## Inferring the stability of an intermediate oxide from oxygen pressures

### Data and questions

Copper, Cu₂O and CuO are written per Cu atom as Cu, CuO$_{1/2}$ and CuO. Two sets of equilibrium O₂ pressures, made for this exercise and rounded as data are, describe the free bulk solids. They are given as $y=\log_{10}(p/p^\circ)$ with $p^\circ=1$ bar.

| $T$ (K) | $y_1$: Cu/Cu₂O | $y_2$: Cu₂O/CuO |
|---|---|---|
| 900 | −11.93 | −5.34 |
| 950 | −10.94 | −4.51 |
| 1000 | −10.02 | −3.80 |
| 1050 | −9.16 | −3.17 |
| 1100 | −8.43 | −2.55 |

Each $y$ has an independent random error with standard deviation $\sigma=$ 0.02, rounding included. The temperatures in the table are taken as free of random error.

A third experiment, also made for the exercise, concerns a constrained model layer of Cu₂O touching free Cu and free CuO. Each Cu atom in the layer carries an unknown excess Gibbs energy $w$ relative to free Cu₂O. The layer, Cu, CuO and the gas are found in mutual equilibrium at $T_d=$ 1010 K, with standard error $\sigma_T=$ 2 K, and at $y_d=$ −6.74, with standard error $\sigma$.

Four questions follow:

1. What are the enthalpy $H$ and entropy $S$ of disproportionation of free Cu₂O, per Cu atom?
2. Does free Cu₂O have a disproportionation temperature?
3. How large is $w$?
4. Does the pressure reading $y_d$ agree with the bulk data?

### The relation between the three pressures

Consider pure solids M, MX$_m$ and MX$_n$ with $n>m>0$, and let $g_0$, $g_m$, $g_n$ be their Gibbs energies per M atom. The gas X₂ is ideal, the solids have fixed composition, and the effect of gas pressure on their Gibbs energies is neglected. The chemical potential of X is then

$$\mu=\tfrac12\left[\mu^\circ(T)+k_BT\ln(p/p^\circ)\right],$$

where $\mu^\circ$ belongs to one X₂ molecule at $p^\circ$. At given $T$ and $p$, the stable solid has the lowest value of

$$\phi_x=g_x-x\mu,\qquad x=0,m,n.$$

Two solids with $a<b$ coexist when $\phi_a=\phi_b$, which gives

$$(b-a)\ln\frac{p_{ab}}{p^\circ}=\frac{2(g_b-g_a)-(b-a)\mu^\circ}{k_BT}.$$

Adding this equation for the pairs $(0,m)$ and $(m,n)$ cancels $g_m$. The sum is the equation for $(0,n)$:

$$n\ln p_{0n}=m\ln p_{0m}+(n-m)\ln p_{mn}.$$

The weights on the two sides are equal, so the unit of pressure drops out.

The condition $\phi_m<\phi_0$ means $p>p_{0m}$, and $\phi_m<\phi_n$ means $p<p_{mn}$. Among these three solids, MX$_m$ therefore has a pressure range of stability if and only if $p_{0m}<p_{mn}$.

The same condition can be written as an energy. For the reaction

$$\mathrm{MX}_m\rightarrow\left(1-\frac mn\right)\mathrm M+\frac mn\,\mathrm{MX}_n$$

the Gibbs energy change per M atom is

$$D=\left(1-\frac mn\right)g_0+\frac mn g_n-g_m
=\frac{m(n-m)}{2n}\,k_BT\ln\frac{p_{mn}}{p_{0m}}.$$

The second form follows on inserting the two coexistence conditions. A positive $D$ means that MX$_m$ resists disproportionation. If $D$ vanishes at some temperature, then $p_{0m}=p_{mn}$ there, and the interpolation rule makes $p_{0n}$ equal to both. The equalities $\phi_0=\phi_m=\phi_n$ are two conditions on $T$ and $p$, so an isolated zero of $D$ fixes an invariant point.

For copper, $m=1/2$ and $n=1$. With $z=y_2-y_1$,

$$D=\kappa T z,\qquad \kappa=\frac{k_B\ln 10}{8},\qquad y_{\mathrm{Cu/CuO}}=\frac{y_1+y_2}{2}.$$

The Cu/CuO pressure is thus the geometric mean of the other two. It can be inferred even where Cu₂O is the stable phase between them.

### Inference for free Cu₂O

Take $H$ and $S$ as independent of temperature, so that $D=H-TS$. Then

$$z=A+\frac BT,\qquad H=\kappa B,\qquad S=-\kappa A.$$

With $x_i=1/T_i$, $N=5$ and bars for means over the table, least squares gives

$$B=\frac{\sum_i(x_i-\bar x)z_i}{Q},\qquad A=\bar z-B\bar x,\qquad Q=\sum_i(x_i-\bar x)^2.$$

Equal weights are appropriate because every $z_i$ has the same variance, $\sigma_z^2=2\sigma^2$. The data yield $A=$ 2.52 and $B=$ 3680 K, hence

- $H=$ 91.3 meV per Cu atom,
- $S=$ -0.0625 meV/K per Cu atom.

The sum of squared residuals divided by $\sigma_z^2$ is 4.3. For Gaussian errors its expected value is $N-2=3$ and its standard deviation is $\sqrt{2(N-2)}=\sqrt6$. The deviation from the expected value is less than one standard deviation, so the straight line is compatible with the stated errors.

Since $H>0$ and $S<0$, both terms of $D=H-TS$ are positive at every positive temperature. The formal zero $H/S$ lies at −1460 K, which is no physical temperature. Within the constant-$H$, constant-$S$ model, these data therefore give free Cu₂O no disproportionation point. The interpolation rule holds all the same, because its derivation does not require the lines to meet.

### Inference for the constrained layer

In the layer $g_m$ is replaced by $g_m+w$, while $g_0$ and $g_n$ keep their values. The coexistence conditions then give

$$y_1^{L}=y_1+\frac{w}{2\kappa T},\qquad y_2^{L}=y_2-\frac{w}{2\kappa T},\qquad D^{L}=D-w.$$

A positive excess raises the lower boundary and lowers the upper one by equal amounts. Their mean, the Cu/CuO line, stays in place. At the observed invariant point $D^L=0$, so

$$w=D(T_d)=H-T_dS.$$

The result is $w=$ 154.49 meV per Cu atom. This step requires no assumption about how $w$ varies with temperature, since it gives the value at $T_d$.

If $w$ is taken as constant over the range of the table, the width of the layer's stability range in decades of pressure is

$$z^L(T)=\frac{D(T)-w}{\kappa T}=-\frac{S(T-T_d)}{\kappa T}.$$

| $T$ (K) | free Cu₂O, fitted $z$ | layer, $z^L$ |
|---|---|---|
| 900 | 6.61 | -0.31 |
| 1100 | 5.87 | 0.21 |

Because $S<0$, the layer has a stability range above $T_d$ and none below it. On cooling through $T_d$, disproportionation into Cu and CuO becomes favourable.

The disproportionation energy $D$ of free Cu₂O is compared in the figure with the layer's excess energy $w$, held constant at 154.49 meV per Cu atom; the points are $\kappa Tz$ from the tabulated pressures. The fitted line rises with temperature and crosses $w$ at $T_d=$ 1010 K. Below the crossing $D<w$ and the layer has no stability range, while above it $D>w$ and the range opens.

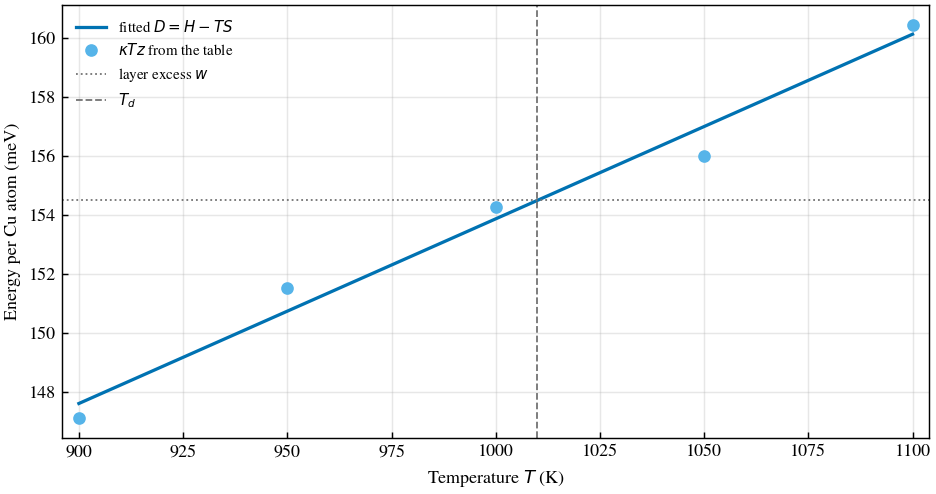

### How the errors carry through

**Enthalpy and entropy.** The estimates $\bar z$ and $B$ are uncorrelated, because $\sum_i(x_i-\bar x)=0$. Their variances are $\sigma_z^2/N$ and $\sigma_z^2/Q$. From $H=\kappa B$ and $S=-\kappa(\bar z-B\bar x)$,

$$\sigma_H=\frac{\kappa\sigma_z}{\sqrt Q},\qquad
\sigma_S=\kappa\sigma_z\sqrt{\frac1N+\frac{\bar x^2}{Q}},\qquad
\operatorname{cov}(H,S)=\frac{\kappa^2\sigma_z^2\bar x}{Q}.$$

These give $\sigma_H=$ 4.4 meV and $\sigma_S=$ 0.0044 meV/K. Both $H$ and $S$ differ from zero by more than three standard errors, which supports the signs used above.

**Excess energy.** The fitted disproportionation energy can be written as

$$D(T)=\kappa T\left[\bar z+B\left(\frac1T-\bar x\right)\right].$$

Its standard error at a fixed temperature is therefore

$$\sigma_D(T)=\kappa T\sigma_z\sqrt{\frac1N+\frac{(1/T-\bar x)^2}{Q}}.$$

The reading of $T_d$ is independent of the table and enters through $dD/dT=-S$. To first order in the errors,

$$\sigma_w^2=\sigma_D^2(T_d)+S^2\sigma_T^2.$$

The two contributions are 0.32 meV from the pressures and 0.13 meV from $T_d$. Together they give $\sigma_w=$ 0.35 meV.

The covariance matters here. Combining $\sigma_H$ and $T_d\sigma_S$ as if they were independent would give 6.3 meV for the pressure contribution, too large by a factor of 19. The positive covariance enters $\sigma_D^2=\sigma_H^2+T_d^2\sigma_S^2-2T_d\operatorname{cov}(H,S)$ with a negative sign and removes most of that sum.

**Invariant pressure.** Let $q_i=(y_{1,i}+y_{2,i})/2$, and fit $q=\bar q+C(x-\bar x)$ by the same least-squares formula. The predicted invariant pressure is

$$\hat y_d=\bar q+C\left(\frac1{T_d}-\bar x\right).$$

Each $q_i$ has variance $\sigma^2/2$, and $d\hat y_d/dT_d=-C/T_d^2$. The variance of the difference between reading and prediction is thus

$$\sigma_\Delta^2=\sigma^2+\frac{\sigma^2}{2}\left[\frac1N+\frac{(1/T_d-\bar x)^2}{Q}\right]+\left(\frac{C\sigma_T}{T_d^2}\right)^2.$$

The prediction is $\hat y_d=$ -6.752, or a pressure of 1.77 × 10⁻⁷ bar. The reading differs from it by 0.012, while $\sigma_\Delta=$ 0.037. The reading agrees with the interpolation rule within one standard error. The largest of the three terms in $\sigma_\Delta^2$ comes from the temperature reading.

**Shared calibration errors.** A common offset $\delta$ in all values of $y$ cancels in $z$. It leaves $H$, $S$ and $w$ unchanged and shifts $\hat y_d$ and $y_d$ equally, so the pressure comparison cannot reveal it.

A common factor $1+\varepsilon$ in all temperatures, including $T_d$, acts differently. It multiplies $B$ by $1+\varepsilon$ and leaves $A$ unchanged. Hence $H$ and $w$ acquire the factor $1+\varepsilon$, while $S$ keeps its value.

### Result

| Quantity | Estimate | Standard error |
|---|---|---|
| $H$ (meV per Cu atom) | 91.3 | 4.4 |
| $S$ (meV/K per Cu atom) | -0.0625 | 0.0044 |
| $w$ (meV per Cu atom) | 154.49 | 0.35 |

In this model, free Cu₂O has no disproportionation temperature. The constrained layer has one because its excess energy $w$ equals the disproportionation energy of free Cu₂O at $T_d$.